# A peak between two tangents

Electrons leave a free-electron metal ($\phi=4.5$ eV) through an image-rounded barrier with top $V_m$. Let $j(E)$ be the current per unit normal energy $E$, measured from the Fermi level. With the semiclassical barrier exponent $G$, which is zero at $V_m$,

$$j\propto\ln(1+e^{-E/kT})\,\frac1{1+e^{G(E)}}.$$

For this barrier $G''>0$, so both factors are log-concave and $\ln j$ is concave up to $V_m$. Write $-G'=1/d$ at $E=0$ and $1/c$ at $V_m$; then $d<c$. With $G(0)\gg1$ and $V_m\gg kT$, the end slopes are

$$(\ln j)'_{0}=\frac1d-\frac{1}{2\ln2\,kT},\qquad(\ln j)'_{V_m}=\frac1{2c}-\frac1{kT}.$$

If $d<kT<c$, the first is positive and the second negative. A single maximum lies between. $\blacksquare$

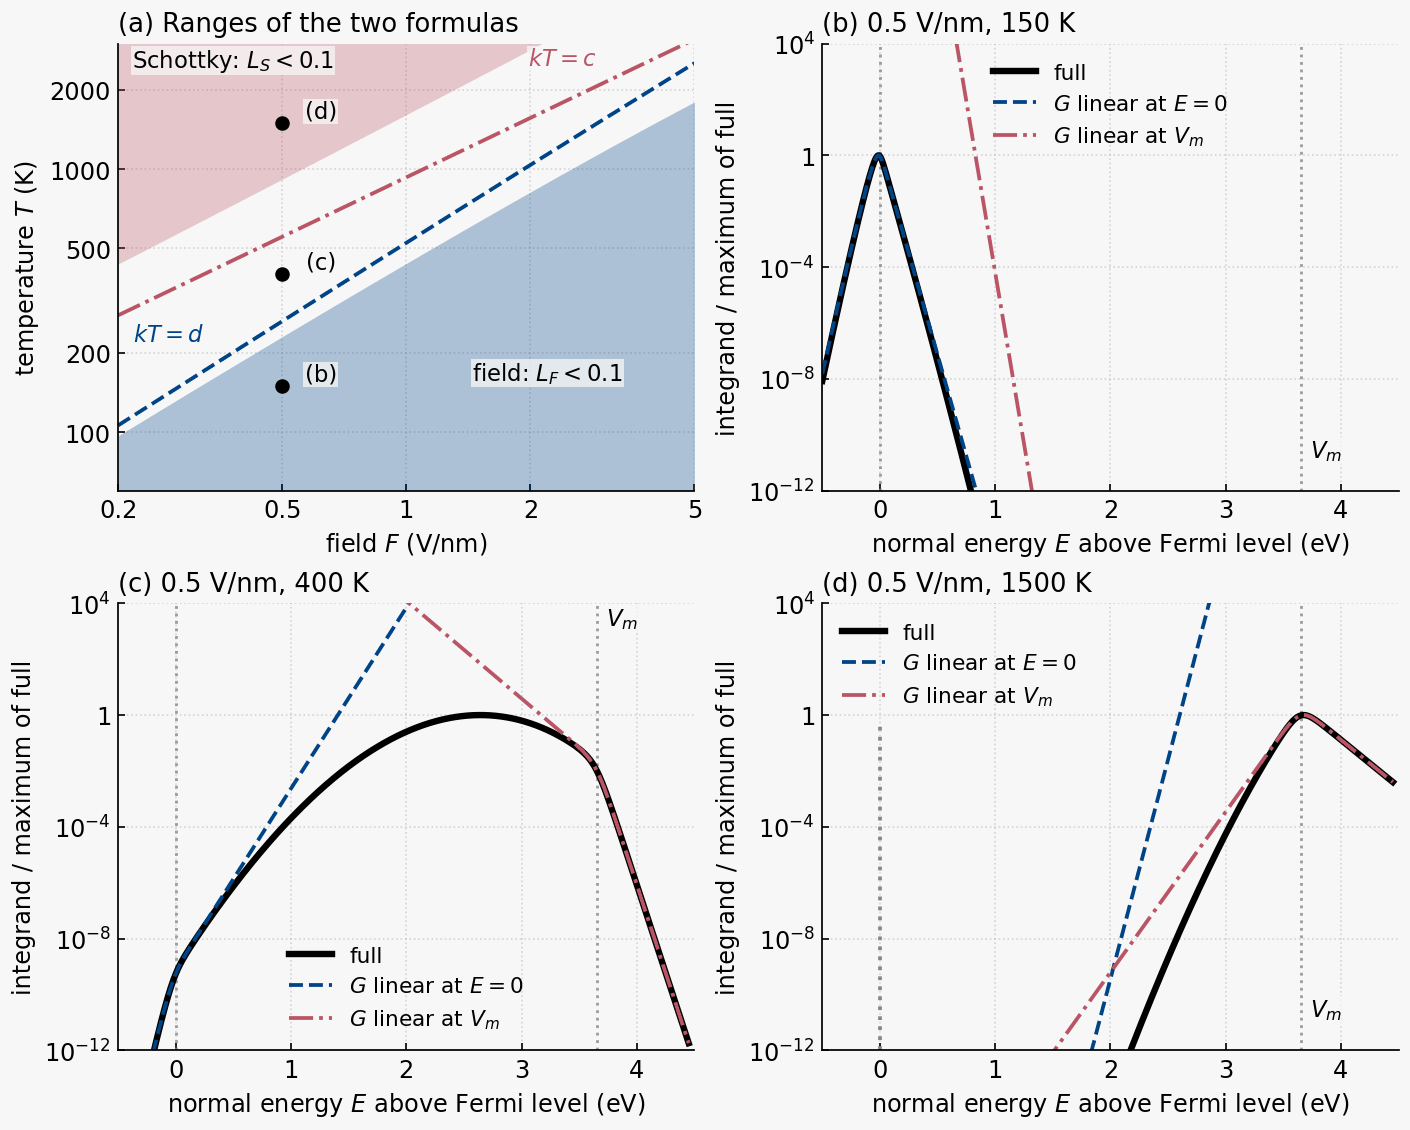

## Test

Well below $V_m$, the red line has slope $1/c-1/kT$. In (c), it drops four decades in about 1.15 eV, a slope of $-3.5$ decades/eV. At 400 K, $1/kT$ is 12.6 decades/eV, so $1/c\approx9.1$.

At 1500 K the thermal term is only 3.4, so the same line in (d) must *rise* at 5.7 decades/eV. Measure it between $10^{-12}$ and $10^{-4}$. The sign changes at $kT=c$: find that temperature in (a), above point (c), then compare where the black curves peak in (c) and (d).